# Oxide growth under a varying oxygen pressure: the pressure-time dose law

The film is silicon dioxide of thickness $x$ on silicon at a fixed temperature. These conventions and premises apply throughout:

- $p(t)$ is the partial pressure of O₂ in the chamber, and $Q=\int p\,dt$ is the pressure-time dose.
- O₂ dissolves as molecules and obeys Henry's law. The oxide in equilibrium with the gas holds the concentration $C^*=Kp$.
- $D$ is the diffusivity of O₂ in the oxide, $k$ the first-order rate constant at the silicon interface, and $h$ the transfer coefficient at the gas surface, referred to concentrations in the oxide.
- $N$ is the number of O₂ molecules built into a unit volume of oxide.
- $K$, $D$, $k$, $h$ and $N$ do not depend on $p$, $t$ or $x$.
- Argon is inert: it neither grows nor removes oxide.

## Problem 1. Which coefficient carries the pressure?

Let the O₂ flux be the same at the gas surface, through the film and at the interface. Find the growth rate, write it as $dx/dt=B/(A+2x)$, and state how $A$ and $B$ depend on pressure.

**Solution.** Let $C_0$ be the concentration just inside the gas surface and $C_i$ the concentration at the silicon interface. The equal fluxes are

$$F=h(C^*-C_0)=\frac{D}{x}(C_0-C_i)=kC_i .$$

Each equality gives a concentration difference:

$$C^*-C_0=\frac{F}{h},\qquad C_0-C_i=\frac{Fx}{D},\qquad C_i=\frac{F}{k}.$$

Their sum is $C^*$, so the three resistances add:

$$F=\frac{C^*}{1/h+x/D+1/k}.$$

A unit volume of oxide takes up $N$ molecules, so $dx/dt=F/N$. Multiplying numerator and denominator by $2D$ gives

$$\frac{dx}{dt}=\frac{B}{A+2x},\qquad A=2D\left(\frac1k+\frac1h\right),\qquad B=\frac{2DC^*}{N}=bp,\qquad b=\frac{2DK}{N}.$$

The pressure enters through $C^*$ and therefore sits in $B$. The length $A$ compares resistances, and none of them contains $p$. The linear rate constant $B/A=bp/A$ is thus also proportional to pressure.

## Problem 2. From growth rate to dose

Now let $p$ vary so slowly that the fluxes of Problem 1 stay equal at each moment. The thickness is $x_i$ at the start. Find $x$ after a dose $Q$, and decide whether half the dose gives half the growth.

**Solution.** With $B=bp(t)$ and constant $A$, the variables separate:

$$(2x+A)\,dx=b\,p(t)\,dt .$$

Integration from the start to time $t$ gives the dose law

$$x^2+Ax=x_i^2+Ax_i+bQ,\qquad Q=\int_0^t p(t')\,dt' .$$

Completing the square and taking the positive root gives

$$x=-\frac A2+\sqrt{\left(x_i+\frac A2\right)^2+bQ}.$$

Two schedules with the same dose therefore give the same final thickness, whatever the order of their high and low pressures. An interval with $p=0$ adds time but no dose.

For the second question, differentiate with respect to dose:

$$\frac{dx}{dQ}=\frac{b}{A+2x},\qquad \frac{d^2x}{dQ^2}=-\frac{2b^2}{(A+2x)^3}<0 .$$

The curve $x(Q)$ is concave, so half the dose gives more than half the growth.

## Problem 3. What if the gas is switched abruptly?

After a sudden change of gas, the O₂ already dissolved in the film has to adjust, and the fluxes of Problem 1 are unequal for a while. Find the correction to the dose law for an arbitrary $p(t)$, and bound it for a film that starts without dissolved O₂.

**Solution.** Measure depth $z$ from the gas surface, in a frame fixed to the oxide. The silicon interface lies at $z=x(t)$. Inside the film

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2},\qquad J=-D\frac{\partial C}{\partial z}.$$

The boundary conditions are

$$J(0)=h(C^*-C_0),\qquad N\dot x=kC_i,\qquad J(x)=(N+C_i)\dot x .$$

In the last condition, $N\dot x$ is the O₂ that reacts, and $C_i\dot x$ is the O₂ that fills the newly formed oxide.

Define the weighted store of dissolved oxidant

$$M=\int_0^x\left(z+\frac Dh\right)C\,dz .$$

Differentiate $M$, including its moving limit, and integrate the diffusion term by parts:

$$\dot M=\left(x+\frac Dh\right)C_i\dot x-\left(x+\frac Dh\right)J(x)+\frac Dh J(0)-D(C_i-C_0).$$

The gas-surface condition turns $(D/h)J(0)$ into $D(C^*-C_0)$, so $C_0$ cancels. The interface conditions remove the terms in $C_i\dot x$ and replace $DC_i$ by $(D/k)N\dot x$. What remains is

$$\dot M=DC^*-\frac N2(2x+A)\dot x .$$

Multiply by $2/N$ and integrate from the start (index $i$) to the end (index $f$):

$$x_f^2+Ax_f=x_i^2+Ax_i+bQ-\frac2N\,(M_f-M_i).$$

This balance did not require a slow pressure change. If the film is empty of dissolved O₂ at both ends, the correction vanishes.

To bound it otherwise, let $p_{\max}$ be the highest pressure and $r=Kp_{\max}/N$. The concentration stays between 0 and $Kp_{\max}$ by the maximum principle for diffusion:

- A surface value above $Kp_{\max}$ would make $C$ rise inward, so the surface could not be the maximum.
- At the interface a positive $C$ falls toward the silicon, so the maximum cannot lie there.
- The same two conditions exclude a negative minimum.

Hence, with $2D/h\le A$,

$$\frac{2M_f}{N}\le r\left(x_f^2+\frac{2D}{h}x_f\right)\le r\,x_f(x_f+A).$$

Let $x_Q$ be the thickness from the uncorrected dose law. For $M_i=0$, subtracting the two laws gives

$$(x_Q-x_f)(x_Q+x_f+A)=\frac{2M_f}{N}\le r\,x_f(x_f+A).$$

Since $x_f+A\le x_Q+x_f+A$, it follows that

$$0\le x_Q-x_f\le r\,x_f\le r\,x_Q .$$

The relative error in thickness is at most $r$, the ratio of dissolved to built-in O₂.

## Problem 4. Does the chamber receive the dose that the valves deliver?

The chamber is well mixed, at constant temperature and total pressure, and exchanges its gas with a time constant $\tau$. O₂ consumption by the wafers is left out of the model. The inlet gas has O₂ partial pressure $p_{\rm in}(t)$, so

$$\tau\frac{dp}{dt}=p_{\rm in}-p .$$

Find the dose in the chamber. Then treat $n$ cycles, each with a time $t_1$ of O₂ at $p_{\rm in}=p_0$ followed by an equal time of argon, starting from $p=0$.

**Solution.** Integrating the mixing equation gives

$$Q=\int p_{\rm in}\,dt-\tau\,(p_f-p_i).$$

The dose missing during the rise of pressure returns during its decay, except for the part that belongs to O₂ still in the chamber.

Let $q=e^{-t_1/\tau}$. Let $P_n$ be the pressure at the end of O₂ period $n$, and $p_n=qP_n$ the pressure at the end of the argon period that follows. One cycle gives

$$p_n=q^2p_{n-1}+p_0(1-q)q .$$

With $p_0$ the inlet pressure and the chamber pressure zero before the first cycle, summing the geometric series gives

$$p_n=p_0\,\frac{q(1-q^{2n})}{1+q},\qquad P_n=p_0\,\frac{1-q^{2n}}{1+q}.$$

The doses since the start are therefore

$$Q_n^{\rm O_2}=np_0t_1-\tau P_n,\qquad Q_n^{\rm Ar}=np_0t_1-\tau p_n .$$

The difference $\tau(P_n-p_n)$ is delivered after the valve has switched to argon.

## Problem 5. Alternating 5-minute O₂ and argon periods

A wafer at 1050 °C receives six cycles of 5 minutes of O₂ and 5 minutes of argon. The inlet O₂ pressure is 100 kPa in the O₂ periods and zero in the argon periods. The wafer starts with 20 nm of oxide, free of dissolved O₂, in a chamber filled with argon.

The model uses these assumed parameters:

| Quantity | Assumed value |
|---|---|
| $A$ | 120 nm |
| $b$ | 0.05 nm²/(s kPa) |
| $\tau$ | 30 s |
| $K$ | 5 × 10¹⁴ cm⁻³ kPa⁻¹ |
| $N$ | 2.2 × 10²² cm⁻³ |

(a) Find the thickness after each period. (b) Bound the effect of dissolved O₂. (c) Compare with uninterrupted O₂ for the same total time. (d) Plan a run that ends at 80 nm.

**Solution (a).** Each O₂ period delivers an inlet dose $p_0t_1=$ 30000 kPa s. Putting the doses of Problem 4 into the root of Problem 2 gives the following thicknesses:

| Cycle | After O₂ (nm) | After argon (nm) |
|---|---|---|
| 1 | 28.03 | 28.88 |
| 2 | 36.18 | 36.95 |
| 3 | 43.68 | 44.40 |
| 4 | 50.68 | 51.36 |
| 5 | 57.26 | 57.90 |
| 6 | 63.49 | 64.10 |

The first argon period adds 0.85 nm, because O₂ remains in the chamber after the switch. The final thickness is 64.10 nm.

**Solution (b).** The chamber pressure does not exceed $p_0$, so $r=Kp_0/N=$ 2.3 × 10⁻⁶. By Problem 3, dissolved O₂ lowers any thickness in the table by at most $r$ times that thickness. For the last entry this is 1.5 × 10⁻⁴ nm, which is smaller than one unit of the last printed digit.

**Solution (c).** Six cycles last one hour. One hour at a steady 100 kPa delivers twice the inlet dose of the cycled run, and the dose law gives 96.20 nm. The growth is 76.2 nm, against 44.1 nm for the cycled run. The ratio of cycled to uninterrupted growth is 0.579, which exceeds one half, as the concavity in Problem 2 requires.

One hour at a steady 50 kPa has the same dose as the inlet dose of the six cycles. It gives 64.10 nm. Halving the pressure and halving the O₂ time are therefore equivalent in the dose law.

The cycled run is compared here with steady O₂ at 100 kPa and at 50 kPa, as thickness against time over one hour. All three curves start at 20 nm and use $A=$ 120 nm and $b=$ 0.05 nm²/(s kPa); the cycled one includes the chamber's time constant $\tau=$ 30 s. The cycled thickness climbs in steps, stays below the full-pressure curve and meets the half-pressure curve at the end of each cycle.

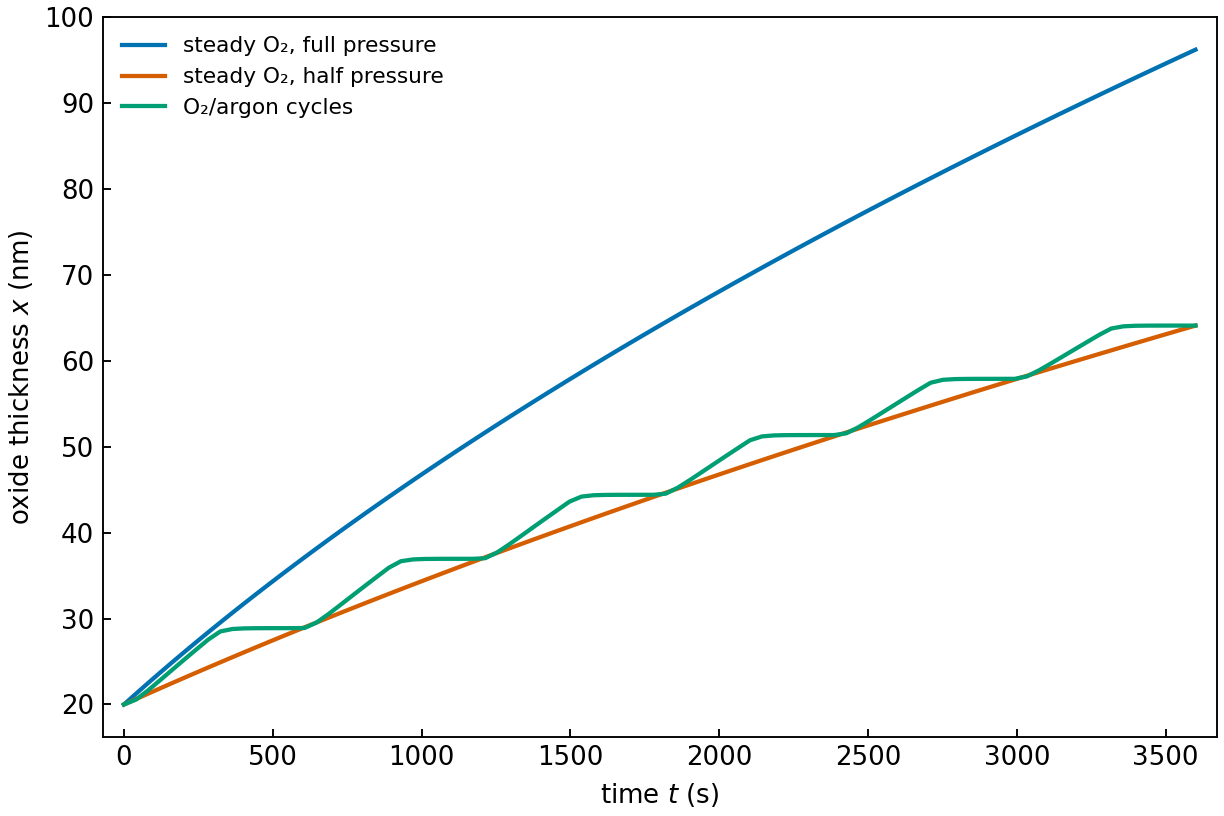

**Solution (d).** Solve the dose law for the dose that leads to the target thickness $x_t$:

$$Q_t=\frac{x_t^2+Ax_t-x_i^2-Ax_i}{b}.$$

The result is 2.64 × 10⁵ kPa s, or 8.80 inlet doses of a full O₂ period. The run consists of 8 full cycles, then a last O₂ period of 240 s and a last 5-minute argon period.

The last argon period belongs to the recipe, since it delivers the dose still held in the chamber. At its end the O₂ pressure is at most $p_0q$, so the dose falls short by at most $\tau p_0q$. The dose law turns this into a thickness shortfall of at most $b\tau p_0q/A=$ 5.7 × 10⁻⁵ nm.